Dear colleague,

For your ZnSe runs in hydrogen, the growth rate by vapour transport follows from a model with one unknown pressure. I solve it in closed form, compare it with the continuous gas column, and then show how growth rates at two hydrogen pressures separate diffusion from surface kinetics.

## Premises

A ZnSe source at temperature $T_s=T+\Delta T/2$ faces a seed at $T_c=T-\Delta T/2$ across a gas gap of length $L$. All fluxes are molar, per unit area, and positive from source to seed. The model rests on these assumptions:

- The vapours are ideal and consist of Zn atoms and Se$_2$ molecules. Hydrogen is an inert, stagnant carrier at total pressure $P$.
- Selenium is in excess and its pressure is uniform. Zinc is then the rate-limiting species, and each zinc atom that sticks makes one formula unit of ZnSe.
- The zinc vapour is dilute in the carrier. Drift and thermal diffusion are left out.
- The source keeps the gas beside it saturated. Surface resistance therefore enters once, at the seed.
- The sublimation enthalpy $\Delta H$ and the sticking coefficient $\alpha$ do not depend on temperature.

For the reaction ZnSe(s) → Zn(g) + ½ Se$_2$(g), let $\Delta H$ be the enthalpy per mole of ZnSe. At fixed selenium pressure the law of mass action makes the equilibrium zinc pressure $p(T)$ proportional to the equilibrium constant. The van 't Hoff equation then gives

$$\frac{dp}{dT}=\frac{p\,\Delta H}{RT^2},\qquad \Delta p=p(T_s)-p(T_c)\simeq p(T)\,\frac{\Delta H\,\Delta T}{RT^2},$$

where the second relation is of first order in $\Delta T$.

## One gas cell

Put a single gas cell beside the seed and call its zinc pressure $p_1$. Two links connect it to its surroundings.

The first link is diffusion from the source. With $T$ and $D$ uniform, Fick's law for an ideal gas gives

$$J=g_D\,[p(T_s)-p_1],\qquad g_D=\frac{D}{RTL}.$$

The second link is the seed surface. In a Maxwellian gas the mean one-sided flux is the concentration $p_1/RT$ times $\sqrt{RT/2\pi M}$, where $M$ is the molar mass of zinc. A fraction $\alpha$ of the arriving atoms sticks. Detailed balance fixes the evaporation, because the net flux must vanish at $p_1=p(T_c)$. Hence

$$J=g_K\,[p_1-p(T_c)],\qquad g_K=\frac{\alpha}{\sqrt{2\pi MRT}}.$$

In the steady state the two fluxes are equal, so

$$p_1=\frac{g_D\,p(T_s)+g_K\,p(T_c)}{g_D+g_K},\qquad J=\frac{\Delta p}{1/g_D+1/g_K}.$$

The resistances add, as for two resistors in series. Multiplying by the molar volume $V_m$ of the crystal gives the growth rate

$$\boxed{\,v=\frac{V_m\,\Delta p}{\dfrac{\sqrt{2\pi MRT}}{\alpha}+\dfrac{RTL}{D}}\,}$$

## Why one cell is enough

Divide the gap into $N$ equal steps. Each step is shorter by the factor $N$, so its conductance is $N g_D$ and it carries $J$ with a pressure drop $J/(N g_D)$. The $N$ drops add up to $J/g_D$, whatever $N$ is. The cell model and the continuous column therefore give the same flux when $D$ and $T$ are uniform in the resistances.

The real column has a temperature gradient. For a dilute vapour at uniform total pressure the local law is $J=-(D/RT)\,dp/dz$, so the diffusion resistance becomes $\int_0^L (RT/D)\,dz$. Let $D\propto T^n/P$ and let the temperature fall linearly. With $\tau_s=T_s/T$ and $\tau_c=T_c/T$ the integral is

$$\int_0^L\frac{RT(z)}{D(z)}\,dz=\frac{RTL}{D}\;\frac{\tau_s^{\,2-n}-\tau_c^{\,2-n}}{(2-n)(\tau_s-\tau_c)},\qquad n\neq 2,$$

where $T$ and $D$ on the right are the values at the mean temperature. This is the general statement against which I test the boxed formula below, using the full difference of the two equilibrium pressures and the seed temperature in the surface term.

## Numbers

Take $T$ = 1350 K, $\Delta T$ = 10 K, $L$ = 1 cm and $P$ = 50 kPa. The zinc mass is 65.38 amu. The room-temperature lattice constant $a$ = 5.6676 Å (compiled value, Albrecht 1997) sets the crystal density in the model. Zinc blende has four formula units per cubic cell, so $V_m=N_A a^3/4$ = 27.4 cm³/mol.

The remaining inputs are assumed parameters, so the rates belong to the model:

- equilibrium zinc pressure $p(T)$ = 50 Pa under the selenium excess;
- $\Delta H$ = 370 kJ/mol;
- $D$ = 16 cm²/s at the stated $T$ and $P$, with $n$ = 1.75;
- $\alpha$ = 0.01.

The driving pressure is $\Delta p$ = 12.2 Pa. The conductances are $g_D$ = 1.43 × 10⁻⁵ and $g_K$ = 1.47 × 10⁻⁴ mol/(m² s Pa). The surface resistance is 0.0968 times the diffusion resistance, so diffusion controls most of the drop. The boxed formula gives

$$v=\text{4.35 nm/s}.$$

The column with its temperature gradient gives 4.359 nm/s, against 4.349 nm/s from the boxed formula. The general result is larger by 0.22 percent.

## What pressure does

At fixed temperature $D$ is inversely proportional to $P$, so the diffusion resistance grows in proportion to $P$ while the surface resistance stays put. They are equal at the crossover pressure

$$P^*=\frac{\sqrt{2\pi MRT}}{\alpha}\,\frac{DP}{RTL},$$

in which the product $DP$ does not depend on $P$. The growth rate becomes

$$v=\frac{v_K}{1+P/P^*},\qquad v_K=\frac{\alpha V_m\,\Delta p}{\sqrt{2\pi MRT}}.$$

For $P\gg P^*$ this tends to $v_K P^*/P$, which is the diffusion-limited law. Here $P^*$ = 4.84 kPa. The table compares the full formula with the diffusion-limited law at three pressures, all other conditions being the same.

| $P$ (kPa) | $v$, full formula (nm/s) | $v$, diffusion-limited law (nm/s) |
|---|---|---|
| 5 | 24.2 | 47.7 |
| 50 | 4.35 | 4.77 |
| 100 | 2.27 | 2.38 |

In the first row the $1/P$ law overstates the rate by a factor of 1.97, because the pressure is close to $P^*$.

The first row is also the strictest test of dilution. Drift adds $(p/P)J_{\rm tot}$ to the zinc flux. Half a mole of Se$_2$ travels with each mole of Zn and the hydrogen has no net flux, so $J_{\rm tot}=3J/2$. The drift share is thus at most $3p(T_s)/2P$, which is 1.7 percent in that row.

The growth rate bends away from the diffusion-limited law as the pressure falls towards $P^*$, and below $P^*$ it flattens towards the surface limit $v_K$. The plot shows the full formula and its two limits against total pressure, with $T$ = 1350 K, $\Delta T$ = 10 K, $L$ = 1 cm, $\alpha$ = 0.01 and the product $DP$ held fixed. At the lowest pressure shown the bound on the drift share rises to 8.5 percent, so the model is less accurate at that end.

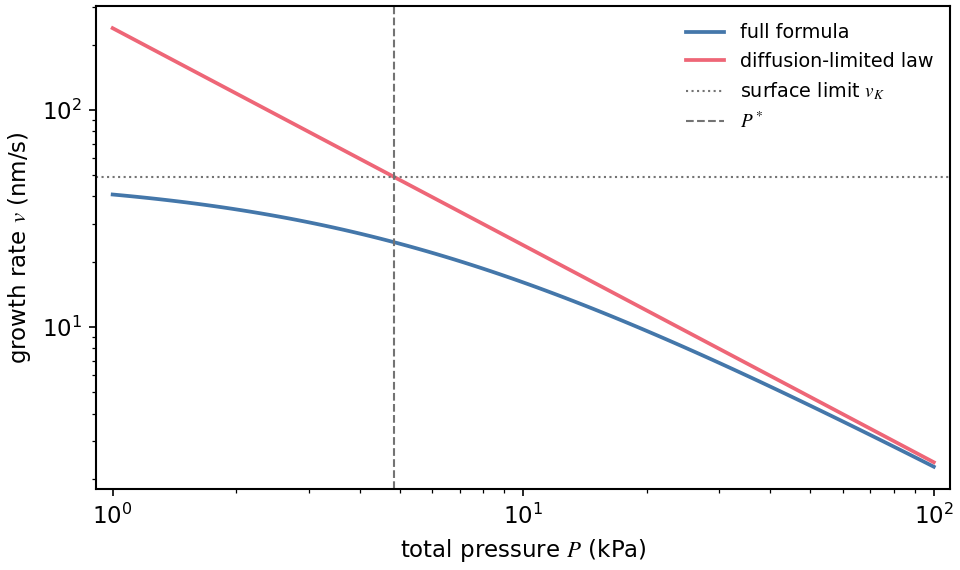

## What the gap does

In the diffusion limit the rate is

$$v_D=\frac{V_m D\,p(T)\,\Delta H}{R^2T^3}\,\frac{\Delta T}{L}.$$

It depends on $\Delta T$ and $L$ through the gradient $\Delta T/L$. Outside this limit the two act separately. Double the gap at fixed $\Delta T$, and the model rate changes by the factor 0.523. Double the gap at fixed gradient, so that $\Delta T$ doubles too, and it changes by the factor 1.05. The second factor exceeds 1 because the surface resistance does not grow with the gap, while the driving pressure does.

## What temperature does

Inserting $D\propto T^n/P$ into $v_D$ gives

$$v_D\propto T^{\,n-3}\,e^{-\Delta H/RT}\,\frac{\Delta T/L}{P}.$$

The exponential thus comes with a power of $T$, which shifts the slope of an Arrhenius plot. Define the apparent activation energy as $E=RT^2\,d\ln v/dT$ at fixed $\Delta T$, $L$, $P$ and selenium pressure. With $r_K=1/g_K$ and $r_D=1/g_D$, differentiating the boxed formula gives

$$E=\Delta H-2RT-RT\,\frac{\tfrac12 r_K+(1-n)\,r_D}{r_K+r_D}.$$

The term $-2RT$ comes from the $1/T^2$ in $\Delta p$, and the last term from the two resistances. The diffusion limit is $\Delta H-(3-n)RT$ and the surface limit is $\Delta H-\tfrac52RT$. For the parameters above, $E$ = 354.7 kJ/mol and the diffusion limit is 356.0 kJ/mol, while $\Delta H$ itself is 370 kJ/mol. If you read $\Delta H$ off the slope in the diffusion limit, add $(3-n)RT$ to it.

## Two runs that separate the resistances

Grow at two hydrogen pressures $P_1<P_2$ and keep the temperatures, the gap and the selenium pressure the same. Writing the formula for $v$ at both pressures and eliminating $v_K$ gives

$$P^*=\frac{P_2v_2-P_1v_1}{v_1-v_2}.$$

The zinc pressure, the enthalpy and the molar volume have dropped out. The first and last rows of the table return $P^*$ = 4.84 kPa, the crossover pressure found above. If $DP$ is known, the sticking coefficient follows as

$$\alpha=\frac{\sqrt{2\pi MRT}}{P^*}\,\frac{DP}{RTL},$$

which returns the assumed value 0.010.

So if $Pv$ is the same in both runs, the gas column sets your rate. If $v$ itself is the same, the seed surface does. Between these limits, the ratio $P^*/P$ is the surface resistance divided by the diffusion resistance at the pressure of your run.